\section*{Question: How much does wall slip raise the argon flow through a narrow restrictor?}

The carrier line of my deposition reactor feeds argon through a long, straight, circular restrictor with a bore diameter of 50 $\mu$m and a length of 20 mm. The gas is at 300 K, the mean of the inlet and outlet pressures is 10 kPa, and the pressure drop is 4 kPa. I computed the flow from Poiseuille's law with zero velocity at the wall. Now I want to include slip, and I am stuck on three points. Is the coefficient in front of the mean free path 4 or 8? Which pressure belongs in the mean free path, when the pressure falls along the tube? And how could I find the accommodation coefficient of the wall from flow readings, if I do not trust the bore diameter to the fourth power?

\section*{Answer}

The coefficient is 4 with the tube radius $a$ and 8 with the diameter $2a$. The mean free path is to be taken at the arithmetic mean of the end pressures. The six problems below derive both statements, give a way to the accommodation coefficient, and end with the numbers for your restrictor.

\textbf{Conventions.} The gas is ideal, with molecular mass $m$, uniform temperature $T$, density $\rho=mp/(k_BT)$ and viscosity $\mu$, which is taken as independent of pressure. The mean thermal speed is $\bar c=\sqrt{8k_BT/(\pi m)}$, and the mean free path is defined through the viscosity:
\begin{equation}
\lambda=\frac{2\mu}{\rho\bar c}=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .
\end{equation}
The Knudsen number is $\mathrm{Kn}=\lambda/a$. The wall is at rest and has the temperature of the gas. A fraction $\sigma$ of the molecules that strike it, with $0<\sigma\le 1$, leaves diffusely, with zero mean tangential velocity. The rest is reflected specularly and keeps its tangential momentum.

\subsection*{Problem 1: The slip velocity}

Let $y$ be the distance from the wall and $s=du/dy$ the velocity gradient there. To first order in the slip velocity $u_s$ and in $s$, the velocity distribution of the gas near the wall is
\begin{equation}
f=f_0\left[1+\frac{m u_s}{k_BT}\,c_x-\frac{\mu m s}{p\,k_BT}\,c_xc_y\right],
\end{equation}
where $f_0$ is the Maxwell distribution at rest, $x$ points along the flow and $c_y>0$ points away from the wall. Following Maxwell, assume that the incident molecules have this distribution right up to the wall. Find $u_s$.

\textbf{Solution.} The incident molecules have $c_y<0$. Per unit area and time they bring the tangential momentum
\begin{equation}
\Phi=\int_{c_y<0} m\,c_x\,(-c_y)\,f\,d^3c .
\end{equation}
The term with $f_0$ alone is odd in $c_x$ and vanishes. In the term with $u_s$, the average of $c_x^2$ gives $k_BT/m$, and the one-sided average of $|c_y|$ gives $\bar c/4$. The result is $\rho\bar c\,u_s/4$.

In the term with $s$, the integrand is proportional to $c_x^2c_y^2$ and is even in $c_y$. The incident half of the molecules therefore carries half of the viscous stress, and
\begin{equation}
\Phi=\frac{\rho\bar c}{4}\,u_s+\frac{\mu s}{2}.
\end{equation}
Specular reflection returns the part $(1-\sigma)\Phi$ to the gas, and diffuse emission returns nothing. The wall thus receives $\sigma\Phi$, which must equal the viscous stress $\mu s$:
\begin{equation}
\mu s=\sigma\left(\frac{\rho\bar c}{4}\,u_s+\frac{\mu s}{2}\right).
\end{equation}
Solving for $u_s$ gives
\begin{equation}
u_s=\frac{2-\sigma}{\sigma}\,\frac{2\mu}{\rho\bar c}\,s=\ell\,s,
\qquad \ell=\frac{2-\sigma}{\sigma}\,\lambda .
\end{equation}
The length $\ell$ is the slip length. For a fully diffuse wall, $\sigma=1$, it equals $\lambda$.

\subsection*{Problem 2: The velocity profile in the tube}

A long circular tube of radius $a$ carries a steady, slow flow under the local pressure gradient $G=-dp/dz>0$. Inertia is neglected, the pressure is uniform over each cross-section, and $\lambda\ll a$, so that the wall is locally flat on the scale of $\lambda$. Find $u(r)$ with slip.

\textbf{Solution.} The axial force balance is
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\mu\frac{du}{dr}\right)=-G .
\end{equation}
One integration gives $r\mu\,du/dr=-Gr^2/2+C$. The velocity gradient is finite on the axis, so $C=0$ and
\begin{equation}
\frac{du}{dr}=-\frac{Gr}{2\mu}.
\end{equation}
The distance from the wall is $y=a-r$, hence $s=-du/dr$ at $r=a$, which is $Ga/(2\mu)$. Problem 1 then sets the wall velocity:
\begin{equation}
u(a)=\ell\,\frac{Ga}{2\mu}.
\end{equation}
A second integration with this boundary value yields
\begin{equation}
u(r)=\frac{G}{4\mu}\left(a^2-r^2+2a\ell\right).
\end{equation}
Slip adds the same velocity at every radius and leaves the shape of the parabola unchanged.

\subsection*{Problem 3: The local flow and its slip factor}

Find the volume flow $Q$ through the cross-section, and write the correction with the radius and with the diameter.

\textbf{Solution.} Integration over rings of area $2\pi r\,dr$ gives two parts. The parabola contributes
\begin{equation}
\frac{\pi G}{2\mu}\int_0^a (a^2-r^2)\,r\,dr=\frac{\pi Ga^4}{8\mu},
\end{equation}
which is Poiseuille's law. The uniform slip velocity contributes its value times the area, $\pi a^2\cdot\ell Ga/(2\mu)=\pi Ga^3\ell/(2\mu)$. The sum is
\begin{equation}
Q=\frac{\pi Ga^4}{8\mu}\left(1+\frac{4\ell}{a}\right)
=\frac{\pi Ga^4}{8\mu}\left(1+4\,\frac{2-\sigma}{\sigma}\,\frac{\lambda}{a}\right).
\end{equation}
With the diameter $d=2a$, the same bracket reads $1+8\ell/d$. This settles your first point.

The result is of first order in $\mathrm{Kn}$. The force balance makes the stress proportional to $r$, so across a wall layer of thickness $\lambda$ it changes by the relative amount $\lambda/a$. Problem 1 took it as uniform there. A relative change of order $\lambda/a$ in a correction that is itself of order $\lambda/a$ enters the flow at order $(\lambda/a)^2$.

\subsection*{Problem 4: Falling pressure along the tube}

The pressure falls from $p_1$ at the inlet to $p_2$ at the outlet over the length $L$. Let $\bar p=(p_1+p_2)/2$ and $\Delta p=p_1-p_2$.

(a) Find the mass flow $\dot m$, with $\sigma$ the same along the whole tube.

(b) Bound the change of axial momentum that the force balance left out.

\textbf{Solution.} (a) In steady flow $\dot m=\rho Q$ is the same at every $z$. With $\rho=mp/(k_BT)$ and $G=-dp/dz$,
\begin{equation}
\dot m=-\frac{\pi a^4m}{8\mu k_BT}\left(p+\frac{4\ell p}{a}\right)\frac{dp}{dz}.
\end{equation}
At fixed temperature $\lambda\propto 1/p$, so the product $\ell p$ is a constant. Integration from $z=0$ to $z=L$ gives
\begin{equation}
\dot mL=\frac{\pi a^4m}{8\mu k_BT}\left[\frac{p_1^2-p_2^2}{2}+\frac{4\ell p}{a}\,(p_1-p_2)\right].
\end{equation}
Since $(p_1^2-p_2^2)/2=\bar p\,\Delta p$, and $\ell p=\bar\ell\,\bar p$ with $\bar\ell$ the slip length at $\bar p$,
\begin{equation}
\dot m=\frac{m\bar p}{k_BT}\,\frac{\pi a^4\Delta p}{8\mu L}\left(1+\frac{4\bar\ell}{a}\right).
\end{equation}
The mean free path belongs at the arithmetic mean pressure, however large the ratio $p_1/p_2$ is, as long as the premises of Problem 2 hold along the tube. This settles your second point. The volume flow referred to the mean pressure is
\begin{equation}
\bar Q=\frac{\dot m\,k_BT}{m\bar p}=\frac{\pi a^4\Delta p}{8\mu L}\left(1+\frac{4\bar\ell}{a}\right).
\end{equation}

(b) Write the local profile as $u=u_s+2w(1-r^2/a^2)$. Its mean over the cross-section is $U=u_s+w$, and the mean of its square is $U^2+w^2/3$, which is at most $4U^2/3$ because $w\le U$. The momentum carried through a cross-section per unit time is therefore at most $4\dot mU/3$. The gas is thinnest at the outlet, so $U$ is largest there, with $U_2=\dot m/(\pi a^2\rho_2)$. The difference of the momentum flows at the two ends cannot exceed the larger of them. Divided by the net pressure force $\pi a^2\Delta p$, it obeys
\begin{equation}
\varepsilon\le\frac{4\,\dot m^2}{3\pi^2a^4\rho_2\,\Delta p}.
\end{equation}

\subsection*{Problem 5: The accommodation coefficient from two flows}

The flow $\bar Q$ is read at two mean pressures $p_A<p_B$ with the same drop $\Delta p$ and the same temperature. The ratio of the readings is $q=\bar Q_A/\bar Q_B$. Find $\sigma$.

\textbf{Solution.} Set $b=4\bar\ell\,\bar p/a$, which is a constant with the dimension of pressure. The Poiseuille prefactor, and with it the factor $a^4$, cancels in the ratio:
\begin{equation}
q=\frac{1+b/p_A}{1+b/p_B}
\quad\Longrightarrow\quad
b=\frac{q-1}{1/p_A-q/p_B}.
\end{equation}
From $\ell=(2/\sigma-1)\lambda$ it follows that $ab/(4\lambda p)=2/\sigma-1$, and so
\begin{equation}
\sigma=\frac{2}{1+ab/(4\lambda p)} .
\end{equation}
The product $\lambda p$ follows from the viscosity, the temperature and the molecular mass. The radius now enters to the first power, in the combination $ab$. This settles your third point.

\subsection*{Problem 6: Your restrictor}

Apply the results to the argon restrictor. Take the molecular mass 39.95 amu, an assumed viscosity of 0.023 mPa\,s and an assumed accommodation coefficient of 0.9. Find the slip factor, the flow, and the flow ratio to expect when the mean pressure is raised to 40 kPa at the same drop.

\textbf{Solution.} The radius is half the bore, $a=$ 25 $\mu$m. At the mean pressure the definition of $\lambda$ gives
\begin{equation}
\bar\lambda=\frac{\mu}{\bar p}\sqrt{\frac{\pi k_BT}{2m}} ,
\end{equation}
which is 0.720 $\mu$m, so $\mathrm{Kn}=$ 0.0288. At the outlet, where the pressure is lowest, $\mathrm{Kn}=$ 0.0360. The slip length at the mean pressure is 0.880 $\mu$m. The slip factor $1+4\bar\ell/a$ depends on the assumed $\sigma$ as follows:

\begin{center}
\begin{tabular}{ccc}
$\sigma$ & $(2-\sigma)/\sigma$ & $1+4\bar\ell/a$ \\
\hline
1 & 1 & 1.115 \\
0.9 & 1.222 & 1.141 \\
0.8 & 1.500 & 1.173
\end{tabular}
\end{center}

For $\sigma=$ 0.9, Poiseuille's law without slip gives a volume flow of 1.33 mm$^3$/s, referred to the mean pressure. With slip it is
\begin{equation}
\bar Q=\frac{\pi a^4\Delta p}{8\mu L}\left(1+4\,\frac{2-\sigma}{\sigma}\,\frac{\bar\lambda}{a}\right),
\end{equation}
or 1.52 mm$^3$/s, an increase of 14.1 \%. Conversely, at the same mean pressure the flow computed without slip needs a drop of 3.51 kPa instead of 4 kPa.

The choice of pressure shows in the factor. With $\lambda$ taken at the inlet it would be 1.117, and with $\lambda$ taken at the outlet 1.176, while the integrated flow requires 1.141.

The bound of Problem 4(b) gives $\varepsilon\le$ 0.0040 \%, so the change of axial momentum between the ends is less than a thousandth of the pressure force.

At a mean pressure of 40 kPa the slip factor drops to 1.035. The expected ratio of the two flows is $q=$ 1.102, and the formula of Problem 5 turns this ratio back into $\sigma=$ 0.90. These numbers belong to the model with the assumed viscosity and accommodation coefficient. Your own flow ratio, put into Problem 5, replaces the assumed $\sigma$.

The flow with slip is compared with the flow without slip in the figure, which shows their ratio $1+4\bar\ell/a$ against the mean pressure for $\sigma=$ 0.8, 0.9 and 1, with the bore of 50 $\mu$m, the temperature of 300 K and the viscosity of 0.023 mPa\,s held fixed. As the pressure rises from 10 to 40 kPa, all three curves fall towards the no-slip value of 1 and draw closer together.

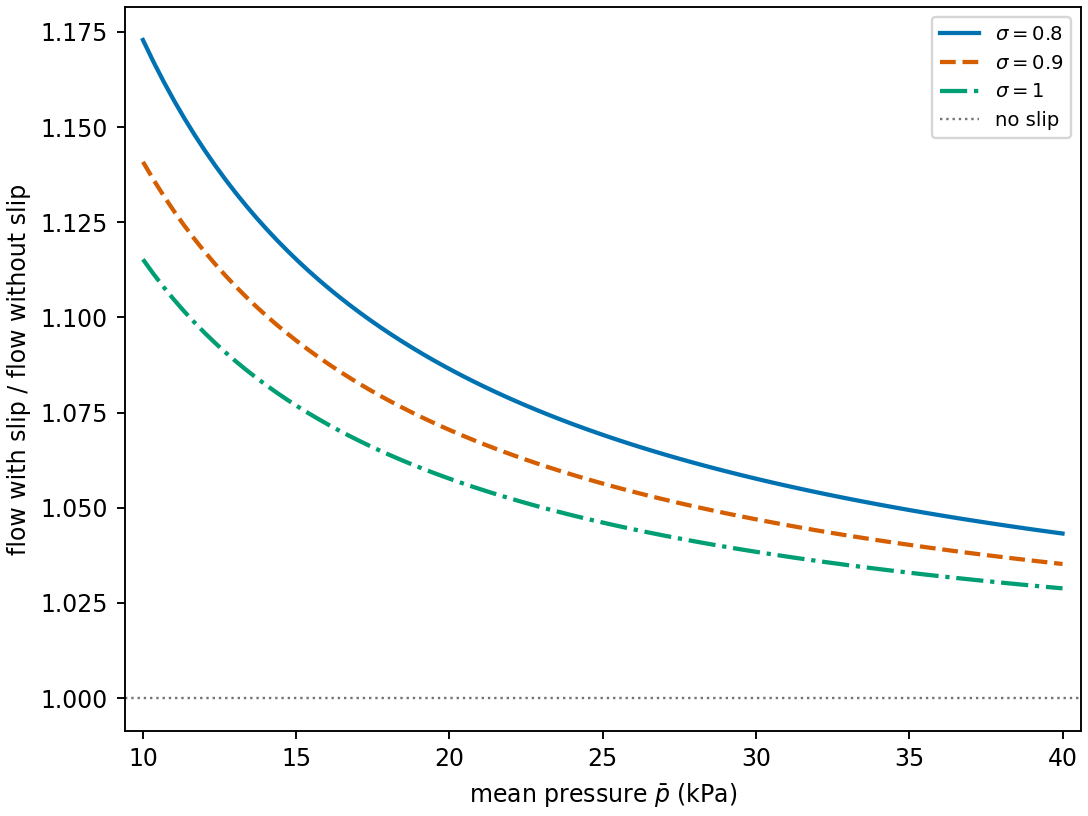

